The slab-truncated Coulomb kernel

Premises and conventions

Student: A plane-wave expansion is periodic in all three directions, so it describes an infinite stack of slabs. You claim that replacing the factor 4π/G² by another function gives the electrostatics of one isolated slab, with the stack still in place. On what premises?

Lecturer: On four. Write a position as r = (s, z), with s in the plane of the slab and z along the normal.

First, the charge density ρ, cores and electrons together, is real, is periodic in the plane with cell area A, and has a finite electrostatic energy per cell. Second, it vanishes for |z| > d/2, so d is the full thickness of the charge. Third, the slab is neutral and stands in vacuum with no applied field. Fourth, the third lattice vector of the supercell is perpendicular to the plane and has length L > d, so the cell volume is Ω = AL.

I use Gaussian units, in which two unit charges interact as 1/r. For SI units, multiply every kernel by 1/(4πε₀). A reciprocal lattice vector is G = (g, Gz), where g is the in-plane part and Gp = |g| is its length. Then G² = Gp² + Gz², and by the fourth premise Gz = 2πn/L with n an integer. The symbol ∫[0, b] means an integral from 0 to b. The density is transformed in two stages,

ρ(g; z) = (1/A) ∫ d²s ρ(s, z) exp(−i g·s),
ρ(G) = (1/L) ∫ dz ρ(g; z) exp(−iGz z),   (1)

the first integral over one in-plane cell and the second across one slab. A kernel v(G) then defines a potential and an energy per cell,

φ(r) = Σ v(G) ρ(G) exp(iG·r),
E = (Ω/2) Σ v(G) |ρ(G)|²,   (2)

with both sums over all G. We want a v(G) for which (2) gives the potential in the isolated slab and its energy.

The isolated slab

Student: Then we need the answer for the isolated slab first, and it has no period along z to expand in.

Lecturer: So transform in the plane alone. Let u = z − z′ be the difference in height between a field point and a source point, and define

w(Gp, u) = ∫ d²s exp(−i g·s)/√(s² + u²),

integrated over the whole plane. The function 1/r obeys ∇²(1/r) = −4πδ(r). The transform turns the in-plane part of the Laplacian into −Gp², so

∂²w/∂u² − Gp² w = −4πδ(u).   (3)

For Gp > 0, the continuous solution that decays on both sides is C exp(−Gp|u|). Its slope jumps by −2GpC at u = 0. Integrating (3) across u = 0 requires a jump of −4π, which fixes C:

w(Gp, u) = (2π/Gp) exp(−Gp|u|).   (4)

By the convolution theorem, each in-plane component of the isolated slab's potential is

φiso(g; z) = ∫ dz′ w(Gp, z − z′) ρ(g; z′).   (5)

Student: But g = 0 is one of the components, and (4) is infinite there.

Lecturer: For that component go back to (3). At Gp = 0 its general solution is −2π|u| + c₀ + c₁u. Write ρ₀(z) = ρ(0; z) for the planar average of the density, and p = ∫ z ρ₀(z) dz for the dipole moment per area. Neutrality says ∫ ρ₀ dz = 0. In (5), therefore, c₀ contributes nothing and c₁ contributes the constant −c₁p. I set both to zero and keep the sheet kernel

w(0, u) = −2π|u|.   (6)

Above the slab |z − z′| = z − z′, and (5) gives the constant +2πp. Below the slab it gives −2πp. The planar-averaged field vanishes on both sides, as the third premise demands, and the zero of potential lies midway between the two vacuum levels. That is our convention for the zero.

What a plane-wave sum does with a kernel

Student: Equation (5) is an integral over one slab, while (2) is a sum over discrete values of Gz. I don't see how to compare them.

Lecturer: Fix g. Take any piecewise smooth function K(u) that vanishes or decays exponentially at large |u|, and let the kernel be its transform along the whole line,

v(Gp, Gz) = ∫ du K(u) exp(−iGz u).   (7)

Now form the function Σₘ K(u + mL), with m running over all integers. It has period L. Its Fourier coefficient is 1/L times its integral against exp(−iGz u) over one period. The shifted periods cover the line once, and exp(−iGz mL) = 1, so the coefficient is v/L. This gives the Poisson summation formula,

Σₘ K(u + mL) = (1/L) Σₙ v(Gp, Gz) exp(iGz u),   (8)

valid wherever the left side is continuous, with n and −n summed together. Put u = z − z′, multiply by ρ(g; z′) and integrate across the slab. By (1), the right side becomes the g component of the potential in (2), so

φ(g; z) = ∫ dz′ Σₘ K(z − z′ + mL) ρ(g; z′).   (9)

The term m = 0 has the form of (5). Each term with m ≠ 0 is the potential of one periodic image.

Student: Then why not keep K = w and make L large? By (4) the images fade exponentially.

Lecturer: They fade on the length 1/Gp, which is set by the charge pattern. For K = w the kernel is the uncut 4π/G². For |u| < L, the images above and those below form two geometric series with ratio exp(−Gp L), and together they give

Σ(m ≠ 0) w(Gp, u + mL) = (4π/Gp) cosh(Gp u)/[exp(Gp L) − 1].   (10)

At u = 0 this is 2/[exp(Gp L) − 1] times the direct term. At fixed L that ratio grows as 2/(Gp L) when Gp tends to zero. To hold it at a chosen value, L must grow in proportion to the in-plane wavelength.

Student: In a small in-plane cell every nonzero Gp is large. That leaves g = 0, and the slab is neutral. Surely the images do nothing there.

Lecturer: Work it out. The uncut kernel is infinite at G = 0, so omit that term. Use the Fourier series Σ(n ≥ 1) cos(nθ)/n² = π²/6 − π|θ|/2 + θ²/4, valid for |θ| ≤ 2π, with θ = 2πu/L:

(1/L) Σ(n ≠ 0) (4π/Gz²) exp(iGz u) = −2π|u| + 2πu²/L + πL/3.   (11)

The first term is the sheet kernel (6). The constant drops out by neutrality. In the quadratic term expand u² = z² − 2zz′ + z′² and integrate against ρ₀(z′). Inside the slab this leaves an extra potential

Δφ(z) = (2π/L)(M − 2pz),  with M = ∫ z² ρ₀(z) dz.   (12)

The extra energy per cell is (A/2) ∫ ρ₀ Δφ dz = −2πAp²/L. A neutral slab with a dipole moment therefore has an error that falls as 1/L.

Cutting the interaction

Student: So the terms with m ≠ 0 have to be removed. How, when the sum over m is built into the plane waves?

Lecturer: By making those terms zero. Replace 1/r by a function that equals 1/r when the height difference satisfies |u| < zc, and vanishes when |u| > zc. The cut does not involve s, so the in-plane transform is unchanged inside that window:

K(u) = w(Gp, u) for |u| < zc,  K(u) = 0 for |u| > zc.

For Gp = 0 apply the same cut to the sheet kernel (6).

Student: That changes Coulomb's law. Your K no longer solves (3), because it jumps at |u| = zc. Why should the potential be right?

Lecturer: Because we can put the jump at a separation that no pair of charges has. Two points in the same slab have |u| ≤ d, so the term m = 0 in (9) is intact if zc > d. A point in the slab and a point in an image are separated in height by |u + mL| ≥ L − d, so every image term vanishes if zc < L − d. Both hold when

d < zc < L − d.   (13)

Under (13), the sum over m in (9) equals w(Gp, z − z′) for all z and z′ in the slab. Then (9) and (5) are the same integral, for every g. The energy in (2) is half the integral of ρφ over the cell, by Parseval's theorem. Since ρ vanishes outside the slab, the energy also equals that of the isolated slab.

Student: Condition (13) cannot be met unless L > 2d. The vacuum gap has to be wider than the slab itself.

Lecturer: Yes, and d is the thickness of all the charge, electrons included. The midpoint of the interval (13) is L/2 whatever d may be. So if any cut satisfies (13), the choice zc = L/2 does.

Student: And in the vacuum? I may want to read off the vacuum level.

Lecturer: Repeat the argument for a field point at height z. Its greatest height difference from the slab's own charge is |z| + d/2. Its least height difference from an image is L − |z| − d/2. With zc = L/2, the first is below zc and the second above zc when

|z| < (L − d)/2.   (14)

In this range the potential is that of the isolated slab, and for L > 2d the range extends into the vacuum on both sides. Beyond it the window can lose part of the slab and take in part of an image, so the vacuum level is to be read within (14).

The transform for Gp > 0

Student: So far we know that the kernel works, but we have no formula for it.

Lecturer: Insert the cut function in (7). It is even in u, so the sine part of exp(−iGz u) integrates to zero and the cosine part is twice the integral over positive u:

v(Gp, Gz) = (4π/Gp) ∫[0, zc] du exp(−Gp u) cos(Gz u).   (15)

The integrand is the real part of exp[−(Gp − iGz)u]. The integral is thus the real part of

{1 − exp[−(Gp − iGz)zc]}/(Gp − iGz).

Multiply numerator and denominator by Gp + iGz. The denominator becomes G², and the numerator becomes

(Gp + iGz){1 − exp(−Gp zc)[cos(Gz zc) + i sin(Gz zc)]}.

Its real part is

Gp + exp(−Gp zc)[Gz sin(Gz zc) − Gp cos(Gz zc)].

Divide by G² and multiply by the prefactor 4π/Gp:

v(Gp, Gz) = (4π/G²){1 + exp(−Gp zc)[(Gz/Gp) sin(Gz zc) − cos(Gz zc)]}.   (16)

Student: I distrust the relative sign of the sine and the cosine. Is there a limit that would expose it?

Lecturer: Take a narrow window. To first order in zc the braces give Gp zc + (Gz²/Gp) zc = G² zc/Gp, so v tends to 4πzc/Gp. That is the width 2zc of the window times the value w(Gp, 0) = 2π/Gp, as (7) requires. With the opposite sign on the sine we would have Gp² − Gz² in place of G², and the dependence on Gz would not cancel. In the other limit, zc → ∞, the exponential vanishes and we recover 4π/G².

Student: The sine term still bothers me. At large Gz it falls as 1/Gz, more slowly than the kernel we began with.

Lecturer: It comes from the jump of K at the cut, and the choice zc = L/2 removes it. Then Gz zc = nπ, so the sine is zero and the cosine is (−1)ⁿ:

v(Gp, Gz) = (4π/G²)[1 − exp(−Gp zc) cos(Gz zc)]
= (4π/G²)[1 − (−1)ⁿ exp(−Gp L/2)].   (17)

You can see the reason on the left side of (8). At u = L/2 one copy of K switches off just where the next switches on, and the two have the same value there. The periodic function is continuous, although each copy is not.

Student: So is (17) the Fourier transform of the cut interaction?

Lecturer: It agrees with that transform at Gz = 2πn/L, and those are the values that (2) uses. This step needs both zc = L/2 and the perpendicular third lattice vector. For another cut, or for a value of Gz between the lattice values, use (16).

The line Gp = 0

Student: Equation (16) has Gp in a denominator, so it says nothing about the planar average.

Lecturer: There we transform the cut sheet kernel. It too is even, so

v(0, Gz) = −4π ∫[0, zc] du u cos(Gz u).

For Gz ≠ 0, integration by parts gives

∫[0, zc] du u cos(Gz u) = zc sin(Gz zc)/Gz + [cos(Gz zc) − 1]/Gz²,

and therefore

v(0, Gz) = (4π/Gz²)[1 − cos(Gz zc) − Gz zc sin(Gz zc)].   (18)

For Gz = 0 the integral is zc²/2. Writing v(0) for the kernel at G = 0, we have

v(0) = −2πzc².   (19)

This is also the limit of (18), since its bracket begins with (Gz zc)²/2 − (Gz zc)² = −(Gz zc)²/2. For zc = L/2 the two results become

v(0, Gz) = 8π/Gz² for odd n,
v(0, Gz) = 0 for even n ≠ 0,
v(0) = −πL²/2.   (20)

The first two lines are what (17) gives if you set Gp = 0 at n ≠ 0.

Student: But if I let Gp tend to zero in (16), with a general cut, it diverges. By changing to the sheet kernel you seem to have thrown away an infinite term.

Lecturer: We can identify that term. Inside the window, expand (4):

w(Gp, u) = 2π/Gp − 2π|u| + O(Gp).

The window is finite, so we may transform term by term:

v(Gp, Gz) = (4π/Gp) sin(Gz zc)/Gz + v(0, Gz) + O(Gp).   (21)

The divergent part is the transform of a function that is constant across the window. Under (13), the window around any point of the slab contains the whole slab and no image. In the planar average, a constant kernel therefore multiplies the total charge per area, which is zero. It is the constant c₀ that we have already shown to contribute nothing.

At Gz = 0 the same expansion reads

v(Gp, 0) = (4π/Gp²)[1 − exp(−Gp zc)]
= 4πzc/Gp − 2πzc² + O(Gp).   (22)

So v(0) is the finite part that remains when the term in 1/Gp is subtracted. The function v(Gp, 0) itself has no finite limit.

Student: May I then subtract that term for a small nonzero Gp as well?

Lecturer: No. Neutrality constrains the component g = 0 and places no condition on ∫ ρ(g; z) dz for g ≠ 0. With zc = L/2, the leading term of v(Gp, 0)/L is 2π/Gp, which by (4) is the interaction of two charge waves in one plane. The uncut kernel gives 4π/(Gp² L) in its place.

The meaning of v(0)

Student: Like charges repel, yet your v(0) is negative. Can the energy become negative?

Lecturer: The sign follows from (6): the potential of a positive sheet is zero on the sheet and decreases away from it, and v(0) is its integral across the window. For the neutral slab ρ(G = 0) = 0, so v(0) does not enter the total energy. With zc = L/2 every other coefficient in (17) and (20) is positive or zero, and so E ≥ 0.

Student: Then any value of v(0) would do.

Lecturer: For the total density, yes. But the potential in (2) is linear in ρ, so we may apply it to the cores and the electrons separately. A part with charge q per cell has ρ(G = 0) = q/Ω, and v(0) adds v(0)q/Ω to its potential. The argument from (9) to (13) did not use neutrality. With the value (19), each part therefore has the potential given by (5) and (6), independent of L. If you evaluate one part in real space with (6) and the other with plane waves, (19) is the value that puts them on the same zero.

Student: Can you get that value without doing the same integral again?

Lecturer: Set u = 0 in (8), with Gp = 0. The sheet kernel vanishes at the origin and the other copies lie outside the window, so

Σₙ v(0, Gz) = 0.   (23)

Take zc = L/2 and use the odd terms of (20). The sum of 1/n² over positive odd n is π²/8, and the negative n double it:

v(0) = −2 · 8π · (L/2π)² · π²/8 = −πL²/2.

This agrees with (19). The kernel is now complete: (16) for Gp > 0, (18) for Gp = 0 with Gz ≠ 0, and (19) at G = 0. For zc = L/2 these reduce to (17) and (20). Under the four premises and condition (13), it gives the energy of the isolated slab and the potential throughout its charge.

A graphene-like sheet with L = 12 Å

Student: I would like to see the plane-wave sum reproduce a result that we can obtain without it.

Lecturer: Take a model of a graphene channel in a supercell of height L = 12 Å. Its parameters are assumed, and the results belong to the model. The honeycomb lattice has an assumed lattice constant a = 2.5 Å, so the primitive cell has area A₀ = (√3/2)a² = 5.41 Å². Each of its two sites supplies an assumed Z = 4 valence electrons. Smear the cores into a uniform sheet at z = 0, with charge per area σ = 2Ze/A₀, where e is the elementary charge. Spread the electrons uniformly through a layer of assumed thickness d = 4 Å. The cut zc = L/2 = 6 Å lies between d and L − d = 8 Å, so (13) holds.

Within the same layer add a charge wave of density [ηe/(A₀d)] cos(g·s), with an assumed amplitude η = 0.01. Let the in-plane cell contain N × N primitive cells, and let g be a shortest nonzero reciprocal vector of that cell, so that Gp = 4π/(√3 Na). The wave carries no net charge. The energy in (2) has no cross terms between different g, so we can treat the wave and the planar average separately.

Student: The wave has components at g and −g. By (1), each has ρ(G) = ηeF(Gz)/(2A₀L), where F(Gz) = sin(Gz d/2)/(Gz d/2) and F(0) = 1.

Lecturer: Insert them in (2) and divide by the number of primitive cells. The energy of the wave per primitive cell is

Ew = η²e²W/(4A₀),  with W = (1/L) Σₙ v(Gp, Gz) F(Gz)².   (24)

By (8), W is the average of Σₘ K(z − z′ + mL) over z and z′ in the layer. For the isolated sheet we average w instead. The separation |u| is distributed between 0 and d with weight 2(d − u)/d², so with x = Gp d,

Wiso = [4π/(Gp d²)] ∫[0, d] du (d − u) exp(−Gp u)
= (4π/Gp)[x − 1 + exp(−x)]/x².   (25)

For the uncut kernel we must add the average of (10). The average of cosh(Gp u) over the layer is [sinh(x/2)/(x/2)]², so

Wuncut = Wiso + (4π/Gp)[sinh(x/2)/(x/2)]²/[exp(Gp L) − 1].   (26)

Here is Ew in meV. The column "isolated" uses (25). The columns "cut" and "uncut" use the sum (24) over |n| ≤ 100, with the kernel (17) and with 4π/G². The last column is the excess of the uncut energy over the isolated one.

N     Gp (1/Å)     isolated     cut     uncut     excess
6     0.484     0.4982     0.4982     0.5053     1.42 %
12     0.242     1.283     1.283     1.500     16.9 %
24     0.121     2.960     2.960     5.117     72.9 %
48     0.0605     6.387     6.387     19.42     204 %

The cut sum reproduces the isolated energy in each row. The uncut sum follows (26), and at the longest wavelength it is more than twice the isolated energy.

The uncut energy pulls away from the isolated one as the wavelength grows, while the cut sums stay on the isolated curve. The plot shows Ew against N for d = 4 Å and η = 0.01, with the curves from (25) and (26) and the points from the column "cut". Doubling L from 12 Å to 24 Å only postpones the departure of the uncut energy to about twice the value of N.

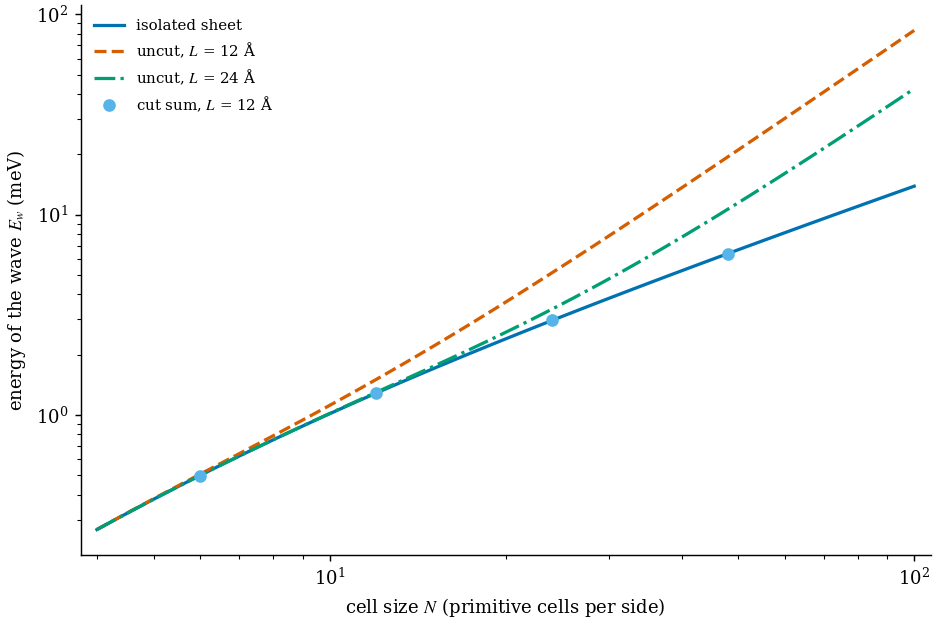

Student: If (13) is the whole condition, another cut in that interval must give the same energy, sine term and all.

Lecturer: It does. For N = 12 and zc = 5 Å, the sum (24) with the general kernel (16) gives 1.283 meV.

Student: None of this tests the line Gp = 0.

Lecturer: The planar average does. Here p = 0, so the vacuum level is zero on both sides. At z = 0, equations (5) and (6) give nothing from the cores. The mean of |z′| over the electron layer is d/4, so the electrons give πσd/2 = 133.7 V.

In the plane-wave sum, the cores give (σ/L) Σₙ v(0, Gz), which is zero by (23). The electrons give −(σ/L) Σₙ v(0, Gz) F(Gz). With v(0) = −226 Å², the term n = 0 is πσL/2 = 401.2 V. The other terms with |n| ≤ 100 add up to -267.4 V, and the total is 133.7 V.

For the uncut kernel, M = −σd²/12, and (12) shifts the potential in the layer by the constant −πσd²/(6L) = -14.9 V. It thus gives 118.9 V at the plane of the cores, on a zero that depends on L. The truncated kernel gives 133.7 V, the potential of the isolated model sheet measured from its vacuum level.